## Appendix: Response of a strongly coupled quadrature oscillator

### Model and result

Two identical oscillators each contain a parallel tank with inductance $L$, capacitance $C$ and loss resistance $R$. Its resonance is $\omega_0=1/\sqrt{LC}$ and its quality factor is $Q=\omega_0RC=R\sqrt{C/L}$. Voltages are $v_i(t)=\mathrm{Re}(Ae^{j\varphi_i}e^{j\omega t})$, with equal amplitudes $A$. Fundamental components alone are balanced.

Into each tank flows a switching current of amplitude $I_s$, in phase with the tank's own voltage. A coupling current of amplitude $mI_s$, with $m>0$, follows the other oscillator's voltage, once directly and once with inversion. Let $s=+1$ denote direct coupling into oscillator 1 and inverted coupling into oscillator 2; $s=-1$ denotes both signs reversed. With $\theta=\varphi_2-\varphi_1$ and tank admittance $Y$, the two current balances are

$$YA=I_s(1+sm\,e^{j\theta}),\qquad YA=I_s(1-sm\,e^{-j\theta}).$$

Equating them gives $\cos\theta=0$, so $\theta=\sigma\pi/2$ with $\sigma=\pm1$. Set $p=s\sigma$. Then

$$\frac{A}{R}\left[1+jQ\left(\frac{\omega}{\omega_0}-\frac{\omega_0}{\omega}\right)\right]=I_s(1+jpm).$$

The real part gives $A=RI_s$. The imaginary part then gives

$$Q\left(\frac{\omega}{\omega_0}-\frac{\omega_0}{\omega}\right)=pm.$$

The tank must therefore supply a phase shift of magnitude $\arctan m$. In the upper mode, $p=+1$, its voltage lags its total current. Solving for the positive frequencies, with $f=\omega/2\pi$ and $f_0=\omega_0/2\pi$, yields

$$f_\pm=\sqrt{f_0^2+h^2}\pm h,\qquad h=\frac{mf_0}{2Q}=\frac{m}{4\pi RC}.$$

The splitting $f_+-f_-$ equals $2h$. To first order in $m/(2Q)$, the modes lie at $f_0\pm mf_0/(2Q)$.

Define the tank efficiency as $\eta=|Y|^{-1}/R$, the impedance magnitude relative to its value at resonance. The phase condition gives $\eta=1/\sqrt{1+m^2}$. If the current budget $I_T=I_s+mI_s$ is fixed, the amplitude is $A=RI_T/(1+m)$.

### Question

A model pair has assumed values $L=$ 0.5 nH, $C=$ 0.5 pF, $R=$ 300 Ω, $m=$ 1 and $I_T=$ 4 mA. It starts with $s=+1$ and stays in the upper mode. How do its frequency, half-splitting $h$, efficiency and amplitude respond to each change below? Each change starts from the initial state, with the other listed parameters fixed.

1. The coupling ratio is lowered to $m=$ 0.8.
2. Greater tank loss lowers $R$ to 240 Ω.
3. The inductance is lowered to 0.4 nH.
4. Both coupling signs are reversed.

### Prediction by reasoning

**Change 1.** A smaller quadrature current demands a smaller phase shift. The tank moves towards resonance, so $f_+$ and $h$ fall while $\eta$ rises. More of the fixed budget goes into the in-phase current, which raises $A$.

**Change 2.** The required phase shift stays at $\arctan m$, but the lower $Q$ makes the tank's phase vary less steeply. More detuning is needed, so $f_+$ and $h$ rise. The efficiency stays fixed because it depends on $m$; the amplitude falls in proportion to $R$.

**Change 3.** Lower inductance raises $f_0$ and $Q$ by the same factor. Their ratio, $f_0/Q=1/(2\pi RC)$, does not contain $L$. Thus $f_+$ rises while $h$, $\eta$ and $A$ stay fixed.

**Change 4.** The upper mode requires $s\sigma=+1$. Reversing $s$ therefore reverses $\sigma$: oscillator 2 changes from leading oscillator 1 by a quarter period to lagging it by a quarter period. All four requested quantities stay fixed.

### Prediction by calculation

Initially, $f_0=$ 10.066 GHz and $Q=$ 9.49. The formulas give:

| State | $f_+$ (GHz) | $h$ (MHz) | $\eta$ | $A$ (V) |
|---|---:|---:|---:|---:|
| Initial | 10.610 | 531 | 0.707 | 0.600 |
| Lower $m$ | 10.499 | 424 | 0.781 | 0.667 |
| Lower $R$ | 10.751 | 663 | 0.707 | 0.480 |
| Lower $L$ | 11.797 | 531 | 0.707 | 0.600 |
| Reversed signs | 10.610 | 531 | 0.707 | 0.600 |

Change 1 lowers the upper frequency by 111 MHz and multiplies the amplitude by 1.11. Change 2 raises the frequency by 140 MHz and multiplies the amplitude by 0.800. Change 3 raises the frequency by 1190 MHz without changing the splitting. Change 4 gives zero frequency shift and reverses the quadrature order.

Compared with the initial tank, the one with lower $R$ has a phase lag that rises less steeply through resonance, whereas lower $L$ moves the whole curve to higher frequency. The lag of the tank voltage behind its total current is plotted for $C=$ 0.5 pF, with horizontal lines at the required lag $\arctan m$ for $m=$ 1 and $m=$ 0.8. Each tank's upper mode lies where its curve meets the line for the initial $m$; on the initial curve, the line for the lower $m$ is met closer to resonance.

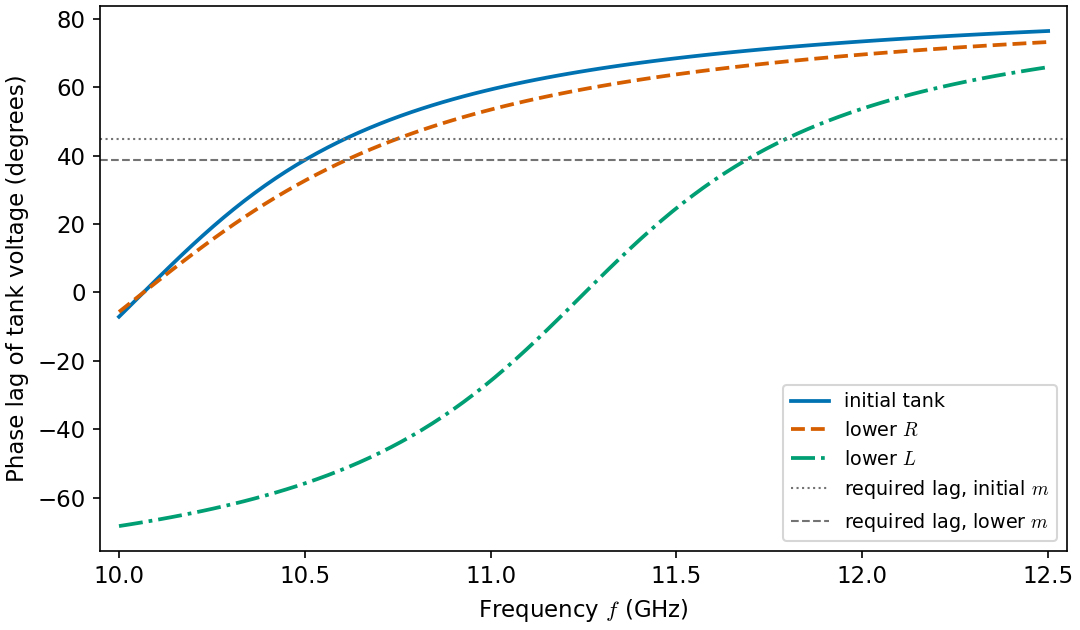

